Convergence bound for the averaged harmonic-balance preconditioner

1. Premises and conventions

Model: a node with constant capacitance C > 0 to ground, a MOSFET channel of conductance g(t) from node to ground, and a current i(t) injected into the node. Kirchhoff's current law gives

  C dv/dt + g(t) v = i(t).  (1)

- g is real, bounded, piecewise continuous and has period T. It is prescribed by the gate drive and does not depend on v.
- i has period T and a finite mean square. The periodic solution v is sought.
- ω = 2π/T. Imaginary unit j.
- Mean over a period: ⟨u⟩ = (1/T) ∫₀ᵀ u dt.
- Harmonics: u(t) = Σ_n u_n exp(jnωt), u_n = ⟨u exp(−jnωt)⟩, n over all integers.
- Norm: ‖u‖ = ⟨|u|²⟩^(1/2), the rms value. Parseval: ‖u‖² = Σ_n |u_n|².
- Mean conductance g0 = ⟨g⟩ > 0. Ripple h(t) = g(t) − g0, so ⟨h⟩ = 0.
- m = sup |h|, σ = ‖h‖. Suprema and infima are taken over the points of continuity. Since |h| ≤ m there, σ ≤ m.

2. The iteration

Take the nth harmonic of (1). The derivative becomes a factor jnω, and the product gv becomes a convolution:

  (g0 + jnωC) v_n + Σ_{l≠n} g_{n−l} v_l = i_n.  (2)

The mean g0 sits on the diagonal. All coupling between harmonics comes from the ripple.

Put the coupling on the right and evaluate it with the old iterate v[k]:

  (g0 + jnωC) v[k+1]_n = i_n − (h v[k])_n.  (3)

Each harmonic of v[k+1] now follows from one scalar division. The new harmonics are decoupled from each other; the old ones still mix through h v[k] on the right.

Same thing as a preconditioner. Let A = C d/dt + g and M = C d/dt + g0, so A = M + h. Then

  v[k] + M⁻¹(i − A v[k]) = M⁻¹(i − h v[k]) = v[k+1].

So (3) is the residual correction with M in place of A.

M⁻¹ exists on functions of finite norm: its factors are 1/(g0 + jnωC), and g0 > 0 excludes a zero denominator. A function v with v = M⁻¹(i − hv) satisfies Mv + hv = i, which is (1), and conversely. Fixed points of (3) are therefore the periodic solutions of (1).

3. Error equation

Apply (3) to two starting functions and subtract. The source i cancels, and the difference e obeys

  e[k+1] = K e[k], K = −M⁻¹h.  (4)

If one of the two is a solution v, then e[k] = v[k] − v is the iteration error. What remains is to bound ‖Ke‖/‖e‖.

4. The basic bound

Step a: multiplication by h. Since |h| ≤ m,

  ‖he‖² = ⟨h²|e|²⟩ ≤ m² ⟨|e|²⟩ = m²‖e‖².  (5)

Step b: division by the diagonal. For every n,

  |g0 + jnωC|² = g0² + n²ω²C² ≥ g0²,

with equality at n = 0. By Parseval, for any f of finite norm,

  ‖M⁻¹f‖² = Σ_n |f_n|²/(g0² + n²ω²C²) ≤ ‖f‖²/g0².  (6)

Step c: put f = he in (6) and use (5):

  ‖e[k+1]‖ ≤ r ‖e[k]‖, r = m/g0 = sup|g − g0| / g0.  (7)

If r < 1, the map (3) is a contraction on the complete space of periodic functions with finite rms value. Banach's fixed-point theorem then gives one periodic solution, and v[k] converges to it in rms from any start, with ‖e[k]‖ ≤ rᵏ‖e[0]‖.

5. What (7) says for nonnegative g

Let g ≥ 0 and let p = sup g be the peak. Then

  −g0 ≤ h ≤ p − g0.

Assume p < 2g0. The upper side gives h < g0. The lower side gives h ≥ −g0, with the following two cases:

- inf g > 0: then h ≥ −g0 + inf g, hence m < g0 and r < 1. Convergence follows from (7).
- inf g = 0: then m = g0 and r = 1. Bound (7) does not decide the matter.

A switch that turns off completely falls in the second case. It needs a sharper estimate, which uses the capacitance.

6. The sharper bound

In (6) the factor 1/g0² is attained at n = 0, while every other harmonic is damped more. Define

  q² = g0²/(g0² + ω²C²), so 0 < q² < 1 for C > 0.

For |n| ≥ 1, 1/(g0² + n²ω²C²) ≤ q²/g0². Keep n = 0 separate, with f = he:

  ‖Ke‖² ≤ [ |f_0|² + q² Σ_{n≠0} |f_n|² ] / g0²
     = [ q²‖f‖² + (1 − q²)|f_0|² ] / g0².  (8)

The second line uses Σ_{n≠0}|f_n|² = ‖f‖² − |f_0|².

Bound the two pieces:
- ‖f‖ ≤ m‖e‖ by (5).
- |f_0| = |⟨he⟩| ≤ σ‖e‖ by the Cauchy–Schwarz inequality.

Result:

  ‖e[k+1]‖ ≤ ρ ‖e[k]‖, ρ² = [ q²m² + (1 − q²)σ² ] / g0².  (9)

Because σ ≤ m, ρ ≤ r. The peak ripple enters with weight q², the rms ripple with weight 1 − q².

7. Peak below twice the mean is sufficient

Let g ≥ 0, p < 2g0 and C > 0. Section 5 gives m ≤ g0. For σ, use g² ≤ pg, which holds because 0 ≤ g ≤ p:

  σ² = ⟨g²⟩ − g0² ≤ p g0 − g0² = g0(p − g0) < g0².

Insert both in (9):

  ρ² ≤ q² + (1 − q²)(p/g0 − 1) < 1.  (10)

The last step holds because p/g0 − 1 < 1 and 1 − q² > 0. So the iteration converges geometrically, including the case where g reaches zero. Banach's theorem applies as in section 4, with ρ in place of r.

The premise C > 0 matters. For C = 0, (4) reads e[k+1] = −(h/g0) e[k] at each instant. Where g = 0, −h/g0 = 1, and the difference e there never changes. If g vanishes over an interval, a difference between two starts in that interval then never decays, even with p < 2g0.

8. Finite number of harmonics

Keep |n| ≤ N and let P discard the other harmonics. Use the true Fourier coefficients of g in (2). The truncated iteration has error operator K_N = −M⁻¹Ph, acting on functions with harmonics |n| ≤ N.

P removes terms from the Parseval sum and leaves f_0 unchanged. Each sum in (6) and (8) can therefore lose nonnegative terms and gain none. Hence (7) and (9) hold for K_N with the same r and ρ, for every N. The error meant here is the distance to the solution of the truncated equations.

A lower limit shows how much room (9) leaves. For Ph ≠ 0 choose e = Ph/‖Ph‖. The zeroth harmonic of he is

  ⟨h Ph⟩/‖Ph‖ = ‖Ph‖,

because P is an orthogonal projection and h is real. The n = 0 term alone gives ‖K_N e‖ ≥ ‖Ph‖/g0. The worst one-step factor ‖K_N‖, the largest value of ‖K_N e‖/‖e‖, thus obeys

  ‖Ph‖/g0 ≤ ‖K_N‖ ≤ ρ.  (11)

9. Stopping test

Let d = v[k+1] − v[k] = e[k+1] − e[k]. The triangle inequality gives ‖e[k]‖ ≤ ‖d‖ + ‖e[k+1]‖. With (9),

  ‖e[k+1]‖ ≤ ρ‖e[k]‖ ≤ ρ‖d‖ + ρ‖e[k+1]‖.

For ρ < 1, solve for the error:

  ‖e[k+1]‖ ≤ [ρ/(1 − ρ)] ‖d‖.  (12)

The computable change between iterates bounds the unknown error.

10. Two-level switch

Let g = g_on for a fraction D of the period and g = g_off for the rest, with g_on > g_off > 0, 0 < D < 1 and Δ = g_on − g_off. Then:

- g0 = g_off + DΔ.
- h = (1 − D)Δ when on, h = −DΔ when off.
- m = Δ max(D, 1 − D).
- σ² = D(1 − D)²Δ² + (1 − D)D²Δ² = D(1 − D)Δ².

The condition g_on < 2g0 reads g_off + Δ < 2g_off + 2DΔ, that is

  D > (1 − g_off/Δ)/2.  (13)

With the time origin in the middle of the on-interval, for n ≠ 0,

  h_n = (Δ/T) ∫ exp(−jnωt) dt over |t| < DT/2
    = Δ sin(πnD)/(πn),  (14)

and h_0 = 0. These coefficients fill the matrix of K_N: its entry in row n, column l is −h_{n−l}/(g0 + jnωC).

11. Numerical illustration

MOSFET switch cycled between 1 mS and 3 mS, period 1 ns, on-fraction D = 0.4. The node capacitance is an assumed model parameter, C = 1 pF.

Condition (13) asks for D > 0.250; it is met.

Ripple and damping:
- g0 = 1.80 mS, so twice the mean is 3.60 mS, above the peak.
- m = 1.20 mS, σ = 0.980 mS.
- ωC = 6.28 mS, q² = 0.0758.

Contraction factors:
- basic bound (7): r = 0.667
- sharper bound (9): ρ = 0.555
- worst one-step factor for N = 10, from the largest eigenvalue of K_N†K_N: ‖K_N‖ = 0.536
- lower limit in (11): ‖Ph‖/g0 = 0.533

The last three values are in the order required by (11).

The basic bound r falls through 1 at D = 0.250, the limit set by (13), while the sharper bound ρ stays below 1 over the whole plotted range. The curves show both bounds and the worst one-step factor ‖K_N‖ for N = 10 against the on-fraction D, with g_off = 1 mS, g_on = 3 mS, T = 1 ns and C = 1 pF held fixed. The two bounds meet at D = 1/2, where the peak ripple m equals the rms ripple σ.

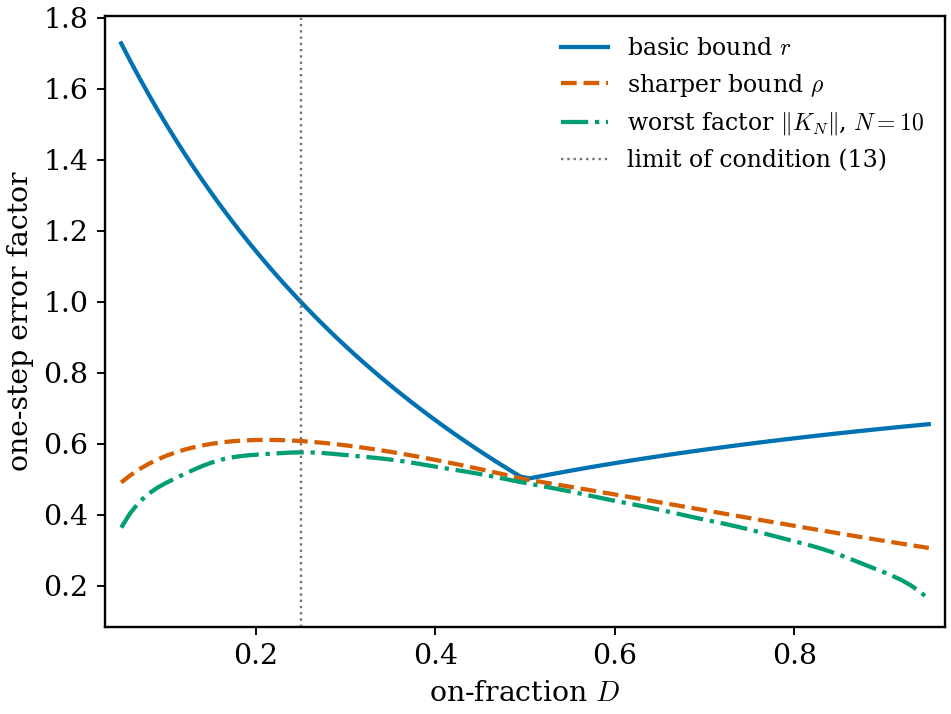

Iterations that guarantee an rms error reduction by a factor 10⁻⁶: the smallest integer k with rᵏ ≤ 10⁻⁶ is 35; with ρ in place of r it is 24. In the stopping test (12), the error is at most 1.24 times the rms change of the last step.